Hückel theory with nearest-neighbour overlap: Wheland's model

Premises and conventions

A π system has n centres, and each centre r carries one real, normalised p orbital χ_r. The bonds are recorded in the symmetric adjacency matrix A: A_rs = 1 if r and s are bonded, and A_rs = 0 otherwise, the diagonal included. There is at least one bond. The electrons move independently under a one-electron operator ĥ. The Hamiltonian and overlap matrices are H_rs = ⟨χ_r|ĥ|χ_s⟩ and M_rs = ⟨χ_r|χ_s⟩.

Wheland's model takes all centres alike and all bonds alike, and sets the elements between non-bonded centres to zero:

H = αI + βA,   M = I + SA.   (1)

Here I is the unit matrix, α the Coulomb integral, β the resonance integral and S the overlap integral of a bonded pair, with 0 < S < 1. Simple Hückel theory is the limit S = 0.

Orbital k has energy E_k and holds ν_k = 0, 1 or 2 electrons. The parameters do not depend on the occupations, and the π energy of N = Σ ν_k electrons is defined as E_π = Σ ν_k E_k. A level is called bonding if it lies below α, non-bonding if it lies at α, and antibonding if it lies above α.

Problem 1. The secular equation and the parameter γ

(a) Derive the equation for the orbital coefficients, taking M to be positive definite.
(b) Show that the level positions relative to α depend on α and β through the single combination γ = β − Sα.
(c) Find how α, β and γ change when the zero of energy is moved.

Solution

(a) An orbital ψ = Σ c_r χ_r with a real coefficient column c has the energy E = cᵀHc/cᵀMc. The gradient of E with respect to c is 2(Hc − EMc)/cᵀMc. By the variational principle it must vanish, so

Hc = EMc.   (2)

(b) From (1), H − αM = (β − Sα)A. Therefore

H = αM + γA,   γ = β − Sα,   (3)

and (2) becomes

γAc = (E − α)Mc.   (4)

The differences E − α are thus fixed by γ, S and the pattern of bonds.

(c) Adding a constant V to ĥ adds VM to H. Then α becomes α + V and β becomes β + SV, while

(β + SV) − S(α + V) = γ.

The parameter γ is independent of the zero of energy, whereas β can be given either sign by a choice of V. The sign premise of the model is therefore placed on γ: from here on γ < 0, so that γ = −|γ|.

Problem 2. Orbitals and energies

Let the simple Hückel problem be solved: Au_k = x_k u_k, with real columns obeying u_jᵀu_k = δ_jk.

(a) Find the values of S for which M is positive definite.
(b) Find the energies and the normalised orbitals of (2).

Solution

(a) The real symmetric matrix A has a complete orthonormal set of n eigenvectors u_k. Each is also an eigenvector of M:

Mu_k = (1 + Sx_k)u_k.   (5)

Hence M is positive definite when all the numbers 1 + Sx_k are positive. The x_k add up to tr A = 0 and are not all zero, so the lowest, x_min, is negative. The necessary and sufficient condition is

S < 1/|x_min|.   (6)

A sufficient condition follows without diagonalising A. Let no centre have more than d neighbours, and let r be the centre at which an eigenvector u has its component of largest magnitude. Then

|x||u_r| = |Σ_s A_rs u_s| ≤ d|u_r|,

so |x| ≤ d, and S < 1/d guarantees (6). With at most three neighbours per centre, S < 1/3 suffices. Condition (6) is a premise of all that follows.

(b) Put c = u_k into (4) and use (5):

γx_k u_k = (E − α)(1 + Sx_k)u_k.

Each u_k is therefore a solution, with the energy

E_k = α + γx_k/(1 + Sx_k) = (α + βx_k)/(1 + Sx_k).   (7)

The n columns u_k are linearly independent, so (7) gives the whole spectrum. The scalar product of two orbitals is formed with M, and by (5)

u_jᵀMu_k = (1 + Sx_k)δ_jk.

Different orbitals remain orthogonal, and the normalised columns are

c_k = u_k/√(1 + Sx_k).   (8)

All coefficients of one orbital are multiplied by the same positive factor. Their ratios and signs are those of simple Hückel theory. The coefficients shrink for x_k > 0 and grow for x_k < 0.

Problem 3. Order of the levels and loss of pairing

(a) Show that overlap preserves the order and the degeneracies of the levels.
(b) In an alternant system the centres fall into two sets, starred and unstarred, and every bond joins centres of different sets. Show that the non-zero x_k occur in pairs ±x.
(c) Compare the displacements from α of the two levels of such a pair.

Solution

(a) Regard (7) as a function E(x) on the interval 1 + Sx > 0. Its derivative is

dE/dx = γ/(1 + Sx)² < 0.

The energy falls strictly as x rises, as it does for S = 0. Equal x_k give equal energies, and unequal x_k keep their order. Since E(0) = α, levels with x_k > 0 are bonding, those with x_k = 0 are non-bonding, and those with x_k < 0 are antibonding.

(b) Let D be the diagonal matrix with +1 on starred and −1 on unstarred centres. Every non-zero element of A joins centres of opposite sign, so AD = −DA. If Au = xu, then

A(Du) = −DAu = −x(Du).

Reversing the signs on the unstarred centres turns an eigenvector belonging to x into one belonging to −x. This pairing is a property of A and does not involve S.

(c) Take x > 0. Because −x is also an eigenvalue, (6) gives Sx < 1. By (7) the bonding level falls below α by

Δ_b = α − E(x) = |γ|x/(1 + Sx),

and the antibonding level rises above α by

Δ_a = E(−x) − α = |γ|x/(1 − Sx).

Their ratio is

Δ_a/Δ_b = (1 + Sx)/(1 − Sx) > 1.   (9)

The antibonding level rises more than its bonding partner falls. The separation of the two levels and the position of their midpoint are

E(−x) − E(x) = Δ_a + Δ_b = 2|γ|x/(1 − S²x²),   (10)

[E(x) + E(−x)]/2 − α = (Δ_a − Δ_b)/2 = |γ|Sx²/(1 − S²x²).   (11)

For S = 0 the midpoint of every pair is α. For S > 0 it lies above α by an amount that increases with x, so pairs with different x have different midpoints. The pairing of the energies is lost, although that of the x_k and u_k survives.

The unequal displacements in (9) come from the curvature of E(x) in (7), which is plotted as (E − α)/|γ| for S = 0.27 beside the straight line of simple Hückel theory. Both fall steadily and pass through α at x = 0, but with overlap the antibonding levels (x < 0) lie farther from α and the bonding levels (x > 0) closer to it. The third curve is the midpoint (11) of a pair ±x, which rises above α as |x| grows.

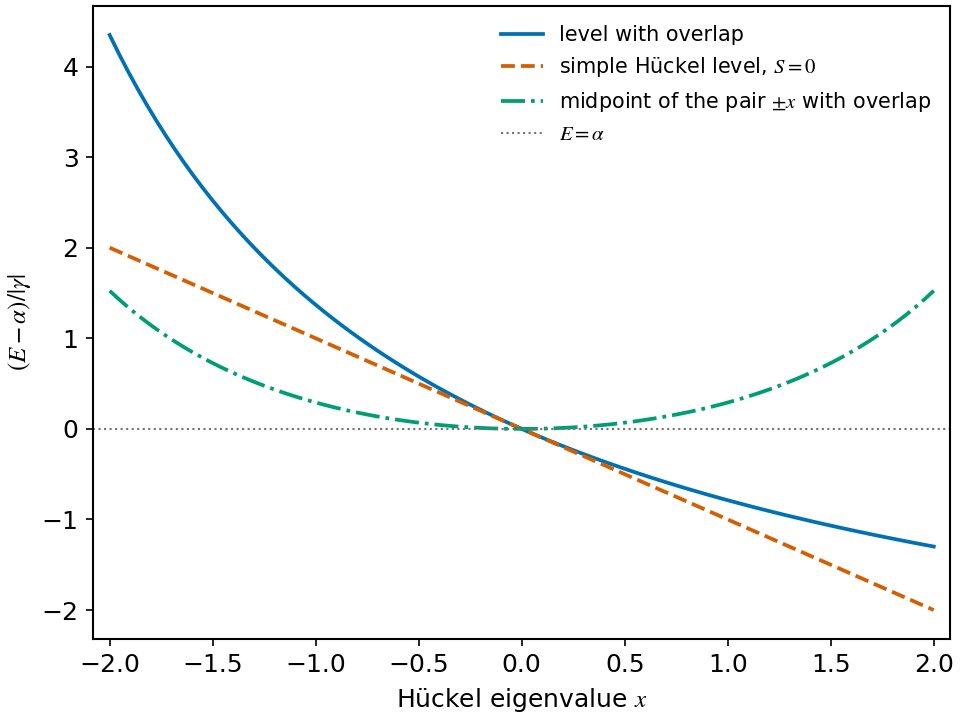

Problem 4. Systems that need not be alternant

(a) Show that, for any pattern of bonds, the summed rise of the antibonding levels exceeds the summed fall of the bonding levels.
(b) Check this for a ring of three centres, and decide whether each antibonding level there rises more than the bonding level falls.

Solution

(a) Use the identity x/(1 + Sx) = x − Sx²/(1 + Sx) in (7) and sum over all n levels. The first term drops out because Σ x_k = 0, which leaves

Σ (E_k − α) = |γ|S Σ x_k²/(1 + Sx_k) > 0.   (12)

The inequality holds because every denominator is positive and at least one x_k is non-zero. The left side is the summed rise minus the summed fall.

(b) For the ring, A + I is the 3 × 3 matrix filled with ones, whose eigenvalues are 3, 0, 0. Thus x = 2, −1, −1. The bonding level falls by 2|γ|/(1 + 2S), and each of the two antibonding levels rises by |γ|/(1 − S). The excess is

2|γ|/(1 − S) − 2|γ|/(1 + 2S) = 6|γ|S/[(1 − S)(1 + 2S)].

The right side of (12) is |γ|S[4/(1 + 2S) + 2/(1 − S)], which has the same value.

A single antibonding level rises less than the bonding level falls when 1 + 2S < 2(1 − S), that is, for S < 1/4. The level-by-level statement (9) thus refers to partners ±x, while the sum rule (12) covers every pattern of bonds.

Problem 5. Mulliken populations

For one electron in orbital k, Mulliken's analysis assigns the net population c_rk² to centre r and the overlap population 2Sc_rk c_sk to the bond r–s. The gross population q_rk of a centre is its net population plus half the overlap population of each of its bonds.

(a) Find q_rk.
(b) Find the overlap population p_k summed over all bonds, and relate it to the energy.

Solution

(a) By the definition, and then by (5) and (8),

q_rk = c_rk(c_rk + S Σ_s A_rs c_sk) = c_rk(Mc_k)_r = (1 + Sx_k)c_rk² = u_rk².   (13)

For given occupations the gross populations equal the electron populations of simple Hückel theory, whatever the value of S.

(b) The form c_kᵀAc_k counts each bond twice, so

p_k = S c_kᵀAc_k = Sx_k/(1 + Sx_k).   (14)

The net populations add up to 1/(1 + Sx_k), and together with p_k they give 1. Comparing (14) with (7) yields E_k − α = (γ/S)p_k. With the total overlap population P = Σ ν_k p_k,

E_π − Nα = (γ/S)P.   (15)

Each level is displaced in proportion to its overlap population. For a pair ±x, the negative overlap population of the antibonding orbital exceeds the positive one of its partner in magnitude by the ratio (9).

Problem 6. The levels of ethylene

Model ethylene as two bonded centres with S = 0.27.

(a) Find the orbitals, and the level displacements in units of |γ|.
(b) Confirm the energies from the secular determinant.
(c) Evaluate them for the assumed model parameters α = −6.0 eV and β = −4.0 eV.

Solution

(a) The matrix A has the rows (0, 1) and (1, 0). Its eigenvalues are x = ±1, with u = (1, ±1)/√2. Condition (6) reads S < 1 and is met. Equation (8) gives

ψ₊ = (χ₁ + χ₂)/√[2(1 + S)] = 0.627 (χ₁ + χ₂),

ψ₋ = (χ₁ − χ₂)/√[2(1 − S)] = 0.828 (χ₁ − χ₂).

Without overlap both coefficients would be 1/√2 = 0.707. Equation (7) gives

E₊ = α + γ/(1 + S) = α − 0.787 |γ|,

E₋ = α − γ/(1 − S) = α + 1.370 |γ|.

By (9), the antibonding level rises (1 + S)/(1 − S) = 1.74 times as far as the bonding level falls. By (10), the gap is 2.157 |γ|, against 2|γ| without overlap. By (11), the midpoint lies 0.291 |γ| above α.

(b) The secular equation is

det(H − EM) = (α − E)² − (β − SE)² = 0.

It requires α − E = ∓(β − SE), so E = (α ± β)/(1 ± S). This is the second form of (7) with x = ±1.

(c) The assumed parameters give γ = β − Sα = −2.38 eV, which is negative as required. The levels of the model are

E₊ = −7.87 eV,   E₋ = −2.74 eV.

The bonding level falls by 1.87 eV and the antibonding level rises by 3.26 eV. The gap is 5.13 eV, and the midpoint lies 0.693 eV above α.

Problem 7. Filling the levels of ethylene

Keep S = 0.27 and the assumed parameters of Problem 6.

(a) Find ΔE = E_π − Nα and P for the occupations (ν₊, ν₋) = (1, 0), (2, 0), (1, 1), (2, 1) and (2, 2).
(b) Give the Mulliken populations of the ground configuration (2, 0).
(c) Compare the configurations with their counterparts at S = 0.

Solution

(a) Adding the orbital energies and using (15),

ΔE = |γ|[−ν₊/(1 + S) + ν₋/(1 − S)] = |γ|[NS − (ν₊ − ν₋)]/(1 − S²),   (16)

P = −S ΔE/|γ|.

A negative ΔE means stabilisation relative to N electrons at the energy α. The model gives:

Cation (1, 0): ΔE = -0.787 |γ| = -1.87 eV, P = 0.213
Ground configuration (2, 0): ΔE = -1.575 |γ| = -3.75 eV, P = 0.425
Excited configuration (1, 1): ΔE = 0.582 |γ| = 1.39 eV, P = -0.157
Anion (2, 1): ΔE = -0.205 |γ| = -0.49 eV, P = 0.055
Dianion (2, 2): ΔE = 1.165 |γ| = 2.77 eV, P = -0.315

(b) Each centre has the net population 1/(1 + S) = 0.787, and the bond has the overlap population 2S/(1 + S) = 0.425. The gross population of each centre is 1/(1 + S) + S/(1 + S) = 1, in agreement with (13).

(c) At S = 0, equation (16) gives ΔE/|γ| = −1, −2, 0, −1 and 0, in the order of the list. The cation and the anion are then equally stabilised, and equal occupation of the two levels gives no net effect.

With overlap, the cation is stabilised by |γ|/(1 + S) and the anion by |γ|(1 − 3S)/(1 − S²). The latter is positive for S < 1/3, which the given S satisfies. It amounts to the fraction (1 − 3S)/(1 − S) = 0.260 of the stabilisation of the cation.

For equal occupations, (16) reduces to ΔE = N|γ|S/(1 − S²) > 0. The configurations (1, 1) and (2, 2) are therefore net antibonding, with negative overlap populations: at S = 0.27, one electron in ψ₋ cancels the stabilisation of 1.74 electrons in ψ₊.